# Critical hole radius in a thin copper seed

A through-hole in a seed layer exposes the liner beneath it. Opening the hole removes seed surface and seed–liner interface in proportion to the hole area, and it creates a side wall in proportion to the circumference. For a seed of thickness $h$ with contact angle $\theta$ and a vertical side wall, this competition gives a critical radius and an energy barrier,

$$R_c=\frac{h}{1-\cos\theta},\qquad \Delta F_c=\frac{\pi\gamma h^2}{1-\cos\theta},$$

where $\gamma$ is the surface energy of the seed. Both are derived below, followed by the effects of a finite hole spacing and of an inclined wall.

## 1. Premises and conventions

1. The temperature is fixed. "Energy" means free energy, and surface energies are free energies per area.
2. The seed surface has the isotropic energy $\gamma$, the bare liner $\gamma_L$, and the seed–liner interface $\gamma_i$. The three are independent of film thickness and of curvature. Edges and contact lines carry no energy of their own, and elastic and gravitational energies are left out.
3. The liner is flat and rigid, and it does not mix with the seed.
4. The seed volume is conserved. Material displaced from the hole spreads evenly over the remaining film.
5. The contact angle $\theta$ is measured through the seed material, with $0<\theta<\pi$. It obeys Young's law for an isotropic surface on a rigid, flat substrate,

$$\gamma_L=\gamma_i+\gamma\cos\theta. \tag{1}$$

6. The hole is circular with radius $R$. Its wall is a vertical cylinder in Sections 2 to 4 and a cone of fixed inclination in Section 5.
7. The motion is overdamped: $dR/dt=-M(R)\,d\Delta F/dR$ with a mobility $M(R)>0$. The radius therefore changes in the direction that lowers the energy.

The abbreviation

$$w=1-\cos\theta=2\sin^2(\theta/2) \tag{2}$$

is used throughout. Under premise 5, $0<w<2$.

## 2. Energy of a hole with a vertical wall

Let each hole belong to a cell of liner area $A$. The intact film has thickness $h$ and the energy

$$F_0=A(\gamma+\gamma_i), \tag{3}$$

since each unit of area carries one free surface and one interface.

With a hole of radius $R$, the film covers the area $A-\pi R^2$. Conservation of volume, $(A-\pi R^2)H=Ah$, fixes its new thickness:

$$H=\frac{h}{1-\pi R^2/A}. \tag{4}$$

The bulk energy is proportional to the seed volume, so it does not change. The surface terms are the covered area, the bare liner and the wall of area $2\pi RH$:

$$F=(A-\pi R^2)(\gamma+\gamma_i)+\pi R^2\gamma_L+2\pi RH\gamma. \tag{5}$$

Subtracting equation (3) gives

$$\Delta F=F-F_0=2\pi RH\gamma+\pi R^2(\gamma_L-\gamma_i-\gamma). \tag{6}$$

By Young's law the last bracket equals $\gamma\cos\theta-\gamma=-\gamma w$. The two energies that involve the liner thus drop out in favour of the contact angle. With equation (4),

$$\Delta F=\pi\gamma\left[\frac{2Rh}{1-\pi R^2/A}-wR^2\right]. \tag{7}$$

For an isolated hole, $A\to\infty$ at fixed $R$. The thickness $H$ then tends to $h$, and

$$\Delta F=\pi\gamma\left(2Rh-wR^2\right). \tag{8}$$

The first term is the cost of the wall. The second is the gain from replacing covered liner by bare liner.

## 3. Critical radius and barrier

The derivative of equation (8) is

$$\frac{d\Delta F}{dR}=2\pi\gamma\,(h-wR). \tag{9}$$

It is positive for $R<h/w$, zero at $R=h/w$ and negative for $R>h/w$. By premise 7 the isolated hole shrinks in the first case and grows in the third. The critical radius is therefore

$$R_c=\frac{h}{w}=\frac{h}{1-\cos\theta}. \tag{10}$$

Completing the square in equation (8) shows the barrier directly:

$$\Delta F=\pi\gamma\left[\frac{h^2}{w}-w(R-R_c)^2\right]. \tag{11}$$

The square is never negative, so the maximum lies at $R=R_c$ and has the height

$$\Delta F_c=\frac{\pi\gamma h^2}{1-\cos\theta}. \tag{12}$$

**Growth and net energy gain.** Equation (8) vanishes at $R=0$ and at $R=2R_c$. A hole with $R_c<R<2R_c$ grows although its energy is still above that of the intact film. What decides growth is the slope of the energy, not its sign.

**Force on the rim.** Dividing $-d\Delta F/dR$ by the circumference $2\pi R$ gives the outward driving force per length of rim,

$$f=\gamma\left(w-\frac{h}{R}\right). \tag{13}$$

The outward part $\gamma w$ comes from dewetting the liner. The inward part $\gamma h/R$ comes from the circumferential curvature of the wall. They balance at $R_c$. The surface energy $\gamma$ sets the size of the force and of the barrier, but it cancels from the critical radius once $\theta$ is given.

**Small contact angles.** From equation (2) and $\sin x<x$ for $x>0$,

$$R_c=\frac{h}{2\sin^2(\theta/2)}>\frac{2h}{\theta^2}, \tag{14}$$

with $\theta$ in radians. Expanding the cosine gives

$$R_c=h\left[\frac{2}{\theta^2}+\frac16+O(\theta^2)\right]. \tag{15}$$

The critical radius diverges as $\theta\to0$. Its relative sensitivity to the angle is

$$\frac{d\ln R_c}{d\ln\theta}=-\frac{\theta\sin\theta}{1-\cos\theta}=-\theta\cot(\theta/2), \tag{16}$$

which tends to $-2$ for small angles. In that limit a small relative error in $\theta$ enters $R_c$ doubled and with the opposite sign. The barrier has the same angular factor $1/w$ and hence the same sensitivity.

## 4. Finite hole spacing

In a finite cell the displaced material thickens the film and thereby raises the wall. To find the consequence, define

$$L=\sqrt{A/\pi},\qquad \rho=\frac{R}{L}<1. \tag{17}$$

Here $L$ is the radius of a disc with the area of the cell. Since

$$\frac{d}{dR}\left[\frac{R}{1-R^2/L^2}\right]=\frac{1+\rho^2}{(1-\rho^2)^2}, \tag{18}$$

the derivative of equation (7) is

$$\frac{d\Delta F}{dR}=2\pi\gamma\left[h\,\frac{1+\rho^2}{(1-\rho^2)^2}-wR\right]. \tag{19}$$

The hole grows when the bracket is negative, which means

$$R>R_c\,\frac{1+\rho^2}{(1-\rho^2)^2}. \tag{20}$$

The factor after $R_c$ exceeds 1 for $0<\rho<1$. The condition $R>R_c$ is thus necessary for growth at any cell area, and it becomes sufficient for an isolated hole.

Dividing condition (20) by $R_c\rho$ turns it into a condition on the spacing:

$$\frac{L}{R_c}>g(\rho),\qquad g(\rho)=\frac{1+\rho^2}{\rho(1-\rho^2)^2}. \tag{21}$$

The function $g$ diverges at $\rho\to0$ and at $\rho\to1$. With $s=\rho^2$, its logarithmic derivative is

$$\rho\,\frac{d\ln g}{d\rho}=\frac{2s}{1+s}-1+\frac{4s}{1-s}=\frac{3s^2+6s-1}{1-s^2}. \tag{22}$$

The numerator has one positive root,

$$s_*=\frac{2}{\sqrt3}-1. \tag{23}$$

It is negative below this root and positive above it, so $g$ has a single minimum there. The value of the minimum is

$$g_*=\frac{1+s_*}{\sqrt{s_*}\,(1-s_*)^2}, \tag{24}$$

or $g_*=$ 4.11. If $L\le g_*R_c$, condition (21) fails for every $\rho$, and no hole radius leads to growth. If $L>g_*R_c$, the equation $g(\rho)=L/R_c$ has two roots. The hole grows between them and comes to rest at the upper one, where the thickened film stops it.

For one hole per cell the areal density is $n=1/(\pi L^2)$. Growth at some radius therefore requires

$$n<\frac{1}{\pi g_*^2R_c^2}. \tag{25}$$

This bound applies to equal holes that grow together, each with a vertical wall and its own conserved volume.

## 5. Effect of the wall inclination

A vertical wall meets the liner at the angle $\pi/2$, which differs from a small contact angle. The same energy balance can be carried out for a conical wall. Let $\beta$ be the angle between wall and liner, measured through the seed, with $0<\beta\le\pi/2$. Let $R$ now denote the radius at the foot of the wall, where the liner is exposed. The radius at the top is

$$R_t=R+h\cot\beta. \tag{26}$$

At height $z$ the wall has radius $R+z\cot\beta$, and a height step $dz$ corresponds to the length $dz/\sin\beta$ along the slope. The wall area is

$$S=\int_0^h\frac{2\pi(R+z\cot\beta)}{\sin\beta}\,dz=\frac{\pi h(2R+h\cot\beta)}{\sin\beta}. \tag{27}$$

For an isolated hole the displaced volume leaves the film thickness unchanged in the limit $A\to\infty$. The top surface loses $\pi R_t^2$, and the liner changes from covered to bare over $\pi R^2$. With Young's law,

$$\Delta F_\beta=\gamma S-\pi\gamma R_t^2+\pi\gamma R^2\cos\theta. \tag{28}$$

Set $t=\tan(\beta/2)$, so that $0<t\le1$. The terms linear in $R$ combine through

$$\frac{1}{\sin\beta}-\cot\beta=\frac{1-\cos\beta}{\sin\beta}=t. \tag{29}$$

The terms without $R$ combine through

$$\frac{\cos\beta-\cos^2\beta}{\sin^2\beta}=\frac{\cos\beta}{1+\cos\beta}=\frac{1-t^2}{2}. \tag{30}$$

The result is

$$\Delta F_\beta=\pi\gamma\left[2htR+\frac{1-t^2}{2}h^2-wR^2\right]. \tag{31}$$

For $\beta=\pi/2$, $t=1$ and equation (8) returns. At fixed $\beta$ the derivative is $2\pi\gamma(ht-wR)$, and the critical foot radius and the energy there are

$$R_c(\beta)=\frac{ht}{w},\qquad \Delta F_c(\beta)=\pi\gamma h^2\left[\frac{t^2}{w}+\frac{1-t^2}{2}\right]. \tag{32}$$

This energy is the highest point of a continuous path from the intact film. The path starts with a conical pit of depth $d<h$ that does not yet reach the liner. Its energy follows from the constant term of equation (31) with $d$ in place of $h$, namely $\pi\gamma d^2(1-t^2)/2$. It does not fall as the pit deepens, and at $d=h$ it joins equation (31) at $R=0$. From there the energy rises until $R=R_c(\beta)$.

Now let the wall meet the liner at the contact angle, $\beta=\theta$ with $0<\theta<\pi/2$. Then $t^2=(1-\cos\theta)/(1+\cos\theta)$, and equations (32) reduce to

$$R_c(\theta)=\frac{h}{\sin\theta},\qquad \Delta F_c(\theta)=\pi\gamma h^2. \tag{33}$$

In this case the barrier no longer depends on the contact angle. Relative to the inclined wall, the vertical wall raises the critical radius by the factor $\sin\theta/w=\cot(\theta/2)$ and the barrier by $1/w$. Both factors exceed 1 for $0<\theta<\pi/2$ and diverge as $\theta\to0$. A hole with

$$\frac{h}{\sin\theta}<R<\frac{h}{1-\cos\theta} \tag{34}$$

shrinks if its wall stays vertical and grows if its wall stays inclined at $\theta$. The threshold (10) is thus a statement about holes with vertical walls.

## 6. Numerical illustration

Consider a model of a copper seed on a ruthenium liner, with seed thickness $h=$ 3 nm and temperature 300 K. The contact angle is assumed to be 20° and the seed surface energy is assumed to be 1.5 J/m². The results belong to this model and are not measured properties of copper on ruthenium.

The angular factor is $w=$ 0.0603. Equations (10), (12) and (33) give the following values.

| Quantity | Vertical wall | Wall inclined at $\theta$ |
|---|---:|---:|
| Critical radius (nm) | 49.7 | 8.77 |
| Energy barrier (eV) | 4390 | 265 |
| Barrier divided by $k_BT$ | 1.70 × 10⁵ | 1.02 × 10⁴ |

The last row is the negative natural logarithm of the Boltzmann factor at the barrier. For the vertical wall, the energy falls below that of the intact film once the radius exceeds $2R_c=$ 99.5 nm.

A hole of radius 20 nm lies in the interval (34). With a vertical wall, equation (13) gives a driving force of −0.135 J/m² per length of rim, and the negative sign means that the hole closes. With the wall inclined at $\theta$, the same division of the slope by $2\pi R$ gives $\gamma(w-ht/R)=$ 0.0508 J/m², and the hole grows.

The plot below shows the critical radii of an isolated hole for both walls against the contact angle, at the fixed seed thickness $h=$ 3 nm, and marks the hole of radius 20 nm at $\theta=$ 20°. Between the curves lies the interval (34), where the wall inclination decides whether the hole shrinks or grows. The interval widens towards small contact angles and closes at a right angle, where the two walls coincide.

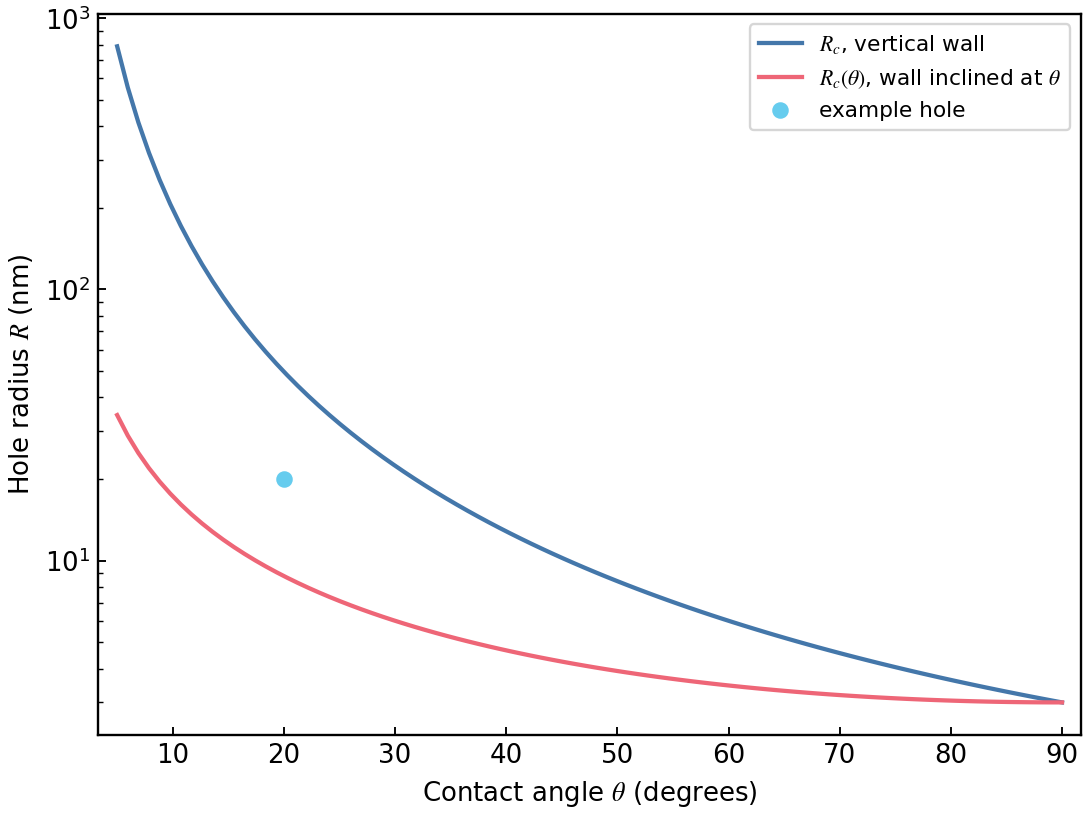

For equal holes with vertical walls, growth at some radius requires a cell radius $L$ above 204 nm. By condition (25), this corresponds to a hole density below 7.62 × 10⁸ cm⁻².